Image reversal versus positive tone: the crossover dose in a DNQ–novolac resist

Diazonaphthoquinone (DNQ) in a novolac film is converted by light into indenecarboxylic acid. In positive-tone processing the film is developed after one patterned exposure. In image reversal the patterned exposure is followed by a bake that decarboxylates the acid, then by a flood exposure that converts the remaining DNQ, and then by development. The problems below find the first-exposure dose above which reversal has the steeper response of dissolution rate to dose.

Conventions and premises

E is the local dose of the patterned exposure: the time integral of the light intensity I at a point inside the film. M is the DNQ concentration divided by its initial value, and a is the acid concentration at development divided by the initial DNQ concentration. Each converted DNQ molecule yields one acid molecule. Acid and DNQ stay where they are, and the bake leaves DNQ unchanged. The dissolution rate is R = R₀aⁿ with n > 0, and R₀ and n are the same for both processes. The contrast at a point is

γ = |d ln R/d ln E|,

with subscript P for positive tone and V for reversal. The abbreviation u = CE is used throughout, where C is the exposure rate constant found in Problem 1.

Problem 1. DNQ left by the patterned exposure

A DNQ molecule has absorption cross-section σ at the wavelength λ and is converted with quantum yield φ per absorbed photon. Both are constant, and conversion by light is the only reaction during exposure. Find M as a function of the local dose, allowing I to vary with time.

Solution

One photon carries the energy hc/λ, so a molecule absorbs σIλ/(hc) photons per unit time. A fraction φ of these absorptions leads to conversion. Hence

dM/dt = −C I(t) M, with C = σφλ/(hc).

Separating the variables and integrating from M = 1 at t = 0 gives

ln M = −C ∫ I dt = −CE,

M = exp(−CE) = exp(−u).

The intensity enters through its time integral alone. A change of I during exposure, such as that caused by bleaching of the layers above, is therefore contained in E. The acid formed is 1 − M = 1 − exp(−u).

Problem 2. Contrast in positive tone

The film is developed directly after the patterned exposure. Find γ_P, its limits at small and large dose, and its trend between them.

Solution

The acid present at development is a = 1 − exp(−u), so

ln R = ln R₀ + n ln[1 − exp(−u)].

Because u is proportional to E, d ln E = du/u. Differentiation gives

d ln R/d ln E = n u exp(−u)/[1 − exp(−u)] = nu/[exp(u) − 1].

This is positive, so the rate rises with dose and

γ_P = nCE/[exp(CE) − 1].

For u → 0 the denominator approaches u, and γ_P → n. For large u, the inequality exp(u) − 1 > u²/2 gives γ_P < 2n/u, so γ_P → 0. Between the limits,

d/du {u/[exp(u) − 1]} = [exp(u) − 1 − u exp(u)]/[exp(u) − 1]².

The numerator vanishes at u = 0 and has the derivative −u exp(u), which is negative for u > 0. The numerator is thus negative for every u > 0, and γ_P falls steadily from n towards 0. The cause is depletion: as DNQ is used up, a further relative increase in dose adds a smaller relative amount of acid.

Problem 3. Contrast in image reversal

The bake decarboxylates all acid from the patterned exposure. The product does not affect the dissolution rate and forms no acid under light. The flood exposure then converts a fraction f of the remaining DNQ, with 0 < f ≤ 1 and f the same at all points compared. Undecomposed DNQ does not enter the rate law. Find R and γ_V.

Solution

After the patterned exposure the DNQ fraction is exp(−u) and the acid fraction is 1 − exp(−u). The bake removes the second and leaves the first. The flood turns the fraction f of the first into new acid:

a = f exp(−u).

The rate law gives

R = R₀ fⁿ exp(−nCE),

ln R = ln R₀ + n ln f − nu.

The first two terms do not depend on E, so

d ln R/d ln E = −nu.

The negative sign states the reversal of tone: the rate falls where the patterned exposure was stronger. The magnitude is

γ_V = nCE.

The flood fraction f scales all rates by the same factor and drops out of the contrast. Full conversion, f = 1, gives R = R₀ exp(−nCE), the form used from here on.

Problem 4. The crossover dose

Find all doses E > 0 at which γ_V exceeds γ_P. Give the contrast and the two dissolution rates at the boundary, and relate the gain in contrast to the rates.

Solution

The ratio of the two contrasts is

γ_V/γ_P = exp(u) − 1.

It increases with u and equals 1 where exp(u) = 2. Therefore γ_V > γ_P if and only if

CE > ln 2, or E > E× with E× = (ln 2)/C.

The exponent n cancels, so it has no influence on E×. It does set the common contrast at the crossover, which is n ln 2.

At E× the patterned exposure has converted half of the DNQ. In positive tone the acid comes from the converted half, in reversal from the unconverted half. The acid fractions are both 1/2, and both rates equal R₀/2ⁿ.

For any dose, the ratio of contrasts can be written with the acid fractions of the two processes:

exp(u) − 1 = [1 − exp(−u)]/exp(−u) = (R_P/R_V)^(1/n).

A reversal contrast that is larger by a factor g thus comes with a dissolution rate that is smaller by a factor gⁿ at the same first-exposure dose.

Problem 5. Two points with a finite difference in dose

Two points receive the doses E₁ and E₂, with 0 < E₁ < E₂, and retain the DNQ fractions m₁ = exp(−CE₁) and m₂ = exp(−CE₂). Let Q be the larger dissolution rate divided by the smaller one. Find the condition for Q_V > Q_P and recover the crossover dose from it.

Solution

In reversal the point with the lower dose dissolves faster; in positive tone it is the other one:

Q_V = (m₁/m₂)ⁿ = exp[nC(E₂ − E₁)],

Q_P = [(1 − m₂)/(1 − m₁)]ⁿ.

Since n > 0, Q_V > Q_P is equivalent to

m₁(1 − m₁) > m₂(1 − m₂).

The difference of the two sides factorises:

m₁(1 − m₁) − m₂(1 − m₂) = (m₁ − m₂)(1 − m₁ − m₂).

The first factor is positive because E₁ < E₂. The condition is therefore

exp(−CE₁) + exp(−CE₂) < 1.

When E₂ approaches E₁ = E, this becomes 2 exp(−CE) < 1, which is CE > ln 2 as in Problem 4. If both doses lie above E×, each term is below 1/2 and the condition is met. If E₁ lies below E×, reversal still gives the larger rate ratio provided that

E₂ > −(1/C) ln[1 − exp(−CE₁)].

As E₁ → 0 this bound grows without limit. Within the model, positive tone then has the larger ratio for any fixed E₂, because its rate at the unexposed point tends to zero.

Problem 6. Incomplete decarboxylation

A fraction r of the first-exposure acid survives the bake, with 0 ≤ r < 1 and r the same at all points. The flood converts all remaining DNQ. Find the new reversal contrast and the new crossover dose.

Solution

The acid at development is the sum of the surviving part and the new part:

a = r[1 − exp(−u)] + exp(−u) = r + (1 − r) exp(−u).

With d ln E = du/u,

γ_V = n(1 − r) u exp(−u)/[r + (1 − r) exp(−u)].

Let m = exp(−u). The positive-tone contrast is γ_P = num/(1 − m). Dividing both by the positive quantity num turns γ_V > γ_P into

(1 − r)/[r + (1 − r)m] > 1/(1 − m).

Both denominators are positive, so cross-multiplication keeps the direction:

(1 − r)(1 − m) > r + (1 − r)m,

1 − 2r > 2(1 − r)m.

For r ≥ 1/2 the left side is not positive while the right side is, and no dose satisfies the condition. For r < 1/2 it gives

CE > ln[2(1 − r)/(1 − 2r)].

At r = 0 this is ln 2. The derivative of the right side with respect to r is 1/[(1 − r)(1 − 2r)], which is positive for r < 1/2. Surviving acid thus raises the crossover dose, and the dose diverges as r → 1/2.

Problem 7. A reversal resist at 365 nm

A model DNQ–novolac reversal resist is exposed at 365 nm and has n = 3. Its exposure rate constant is assumed to be C = 0.02 cm²/mJ. A feature edge receives the local first-exposure dose 60 mJ/cm². Two points on either side of the edge receive 50 and 70 mJ/cm².

(a) Find the crossover dose, the corresponding photon fluence and the contrast there.
(b) Compare the contrasts and the dissolution rates of the two processes at the edge.
(c) Compare the rate ratios between the two points.
(d) Repeat the crossover and the edge contrast for an assumed surviving acid fraction r = 0.1.

Solution

(a) With complete decarboxylation, Problem 4 gives

E× = (ln 2)/C = 34.7 mJ/cm².

Dividing by the photon energy hc/λ gives a photon fluence of 6.37 × 10¹⁶ cm⁻². By Problem 1, the product σφ = Chc/λ is 1.09 × 10⁻¹⁷ cm² per DNQ molecule. The common contrast at E× is n ln 2 = 2.08.

(b) At the edge, u = CE = 1.20, which is above ln 2. The contrasts are

reversal: γ_V = nu = 3.60,
positive tone: γ_P = nu/[exp(u) − 1] = 1.55.

Reversal is steeper by the factor exp(u) − 1 = 2.32. The rates at the edge are

reversal: R/R₀ = exp(−nu) = 0.0273,
positive tone: R/R₀ = [1 − exp(−u)]ⁿ = 0.341.

The positive-tone rate is larger by the factor 12.5, which is the contrast ratio raised to the power n.

(c) The sum of the two DNQ fractions is exp(−CE₁) + exp(−CE₂) = 0.614. It is below 1, so the condition of Problem 5 is met. The rate ratios are

reversal: Q_V = exp[nC(E₂ − E₁)] = 3.32,
positive tone: Q_P = 1.69.

The same pair of doses therefore separates the dissolution rates more strongly in reversal.

(d) With the surviving acid, the crossover moves to

E = (1/C) ln[2(1 − r)/(1 − 2r)] = 40.5 mJ/cm².

The edge dose is still above this value. The reversal contrast at the edge drops from 3.60 to 2.63, which remains above the positive-tone value 1.55.

The plot below shows the contrasts of both processes against the local first-exposure dose for n = 3 and C = 0.02 cm²/mJ, with reversal drawn for complete decarboxylation and for r = 0.1. Surviving acid lowers the reversal curve, so that it crosses the falling positive-tone curve at 40.5 instead of 34.7 mJ/cm².

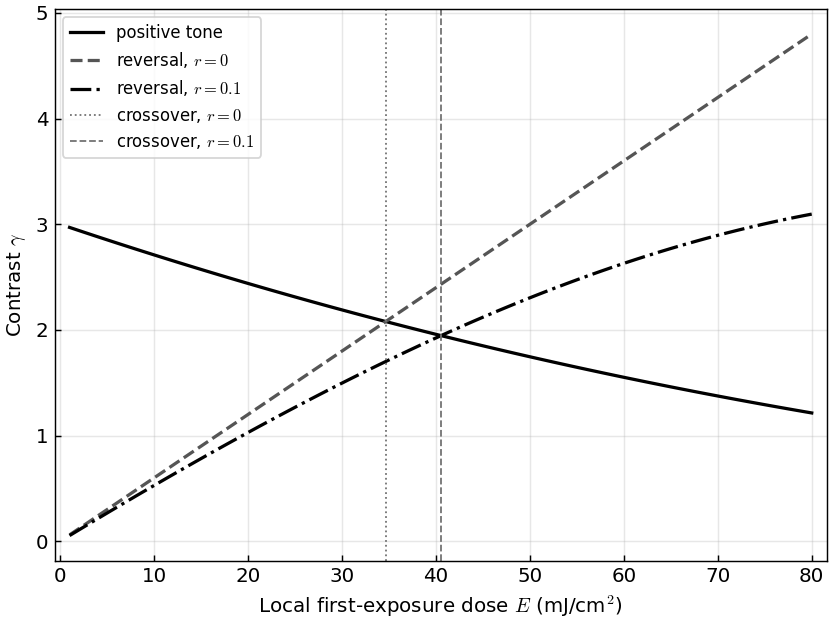

For this model resist with complete decarboxylation, image reversal has the higher contrast at every local first-exposure dose above 34.7 mJ/cm². The numerical dose follows from the assumed C; the criterion CE > ln 2 follows from the kinetics and the common power law.